**Student:** The oxygen balance puts a share $N_\mathrm{O}/(vG)$ of the combustion in the precursor pulse. Isn't that just counting atoms?

**Lecturer:** Counting with premises. Each cycle deposits $G$ atoms of pure metal per area and restores the surface. The O₂ pulse leaves $N_\mathrm{O}$ adsorbed oxygen atoms per area. The precursor pulse turns all of them into CO₂ and H₂O and receives no other oxygen. "Share" means the fraction of the oxygen that the cycle consumes.

The assumption to examine is that the ligands $\mathrm{C}_c\mathrm{H}_h$ of each deposited atom burn fully, giving $c$ CO₂ and $h/2$ H₂O. It enters through the oxygen demand, in the denominator of the share:

$$v_0=2c+\frac h2,\qquad f_0=\frac{N_\mathrm{O}}{v_0G}.$$

**Student:** But MeCpPtMe₃ brings methyl groups to a surface that is running out of oxygen. Why shouldn't they leave as methane?

**Lecturer:** Let them. Suppose $m$ methane molecules escape per deposited atom, with all their carbon and hydrogen drawn from the ligands, and the rest burns:

$$\mathrm{C}_c\mathrm{H}_h+v\,\mathrm{O}\to m\,\mathrm{CH_4}+(c-m)\,\mathrm{CO_2}+\left(\frac h2-2m\right)\mathrm{H_2O}.$$

Counting oxygen gives

$$v=2(c-m)+\frac h2-2m=v_0-4m.$$

**Student:** Four? Burning a methyl group takes $2+3/2$ oxygen atoms.

**Lecturer:** Methane carries off a fourth hydrogen, which saves another half. At fixed $N_\mathrm{O}$ and $G$, with $\varepsilon=4m/v_0$, the share becomes

$$f=\frac{N_\mathrm{O}}{(v_0-4m)G}=f_0\left(1+\varepsilon+\frac{\varepsilon^2}{1-\varepsilon}\right).$$

This requires $0\le m\le\min(c,h/4)$ and $N_\mathrm{O}\le vG$. The first relative correction is $\varepsilon$, and it is positive: the same reservoir meets a smaller demand.

**Student:** How large is it for platinum at 570 K?

**Lecturer:** The precursor is $(\mathrm{CH_3C_5H_4})\mathrm{Pt(CH_3)_3}$, so $c=9$, $h=16$ and $v_0=26$. The balance contains no rates; temperature acts through $N_\mathrm{O}$, $G$ and $m$. For a model surface at that temperature, assume $N_\mathrm{O}$ = 4 × 10¹⁴ cm⁻² and $G$ = 3 × 10¹⁴ cm⁻². Full combustion then gives a share of 5.13 %.

Now assume $m=1$. The demand falls to 22 and the model's share rises to 6.06 %. That is a relative increase of 18.2 %, of which the first-order term supplies 15.4 percentage points.

**Student:** And if all three methyl groups on the platinum escape?

**Lecturer:** With an assumed $m=3$, the demand is 14 and the share 9.52 %. The relative increase is 85.7 %, while first order gives 46.2 %. The first-order term captures a fraction $1-\varepsilon$ of the full correction $\varepsilon/(1-\varepsilon)$, so here you need the whole expression. In both cases the O₂ pulse still does more than nine tenths of the model's burning.

**Student:** But you chose $m$. How would I know whether I may ignore it?

**Lecturer:** Count the products over a whole cycle. The ratio of CH₄ to CO₂ molecules is $r=m/(c-m)$, so $m=cr/(1+r)$, whatever $N_\mathrm{O}$ and $G$ are. The relative correction stays below a tolerance $\delta$ when

$$m<\frac{v_0\,\delta}{4(1+\delta)}.$$

For this precursor and $\delta=0.1$, that means $m<0.591$, or $r<0.0703$.

The methane yield $m$ runs from 0 to 3 in the plot, which shows the relative increase of the share for $v_0=26$ at fixed $N_\mathrm{O}$ and $G$. Up to $m=0.591$, where the full correction reaches the tolerance of 10 %, the first-order line stays close to it. Beyond that the full curve bends away upward, and first order underestimates the increase more and more.

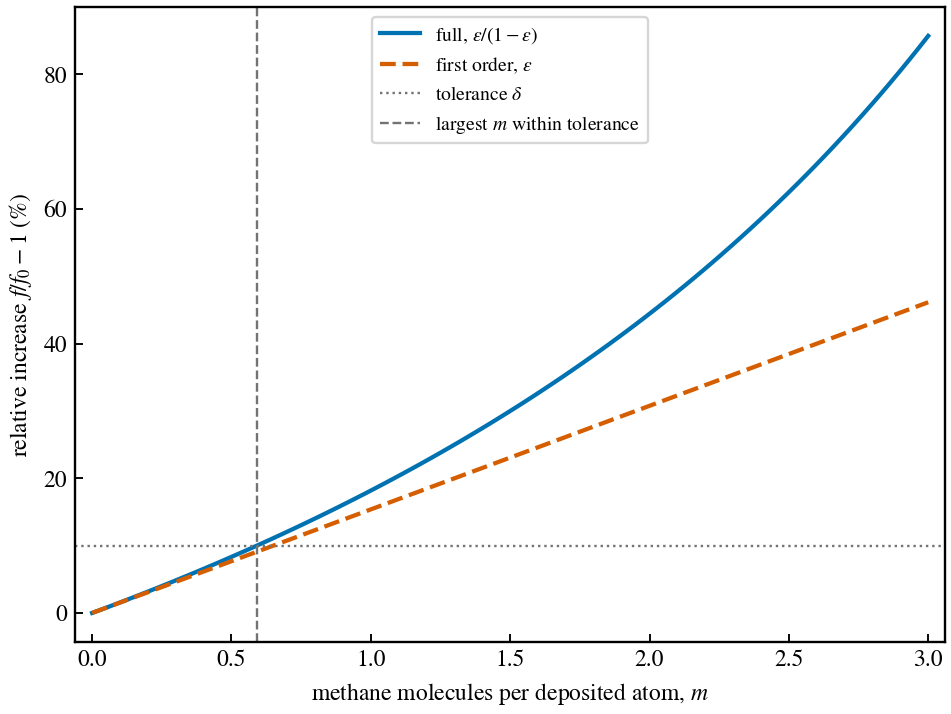

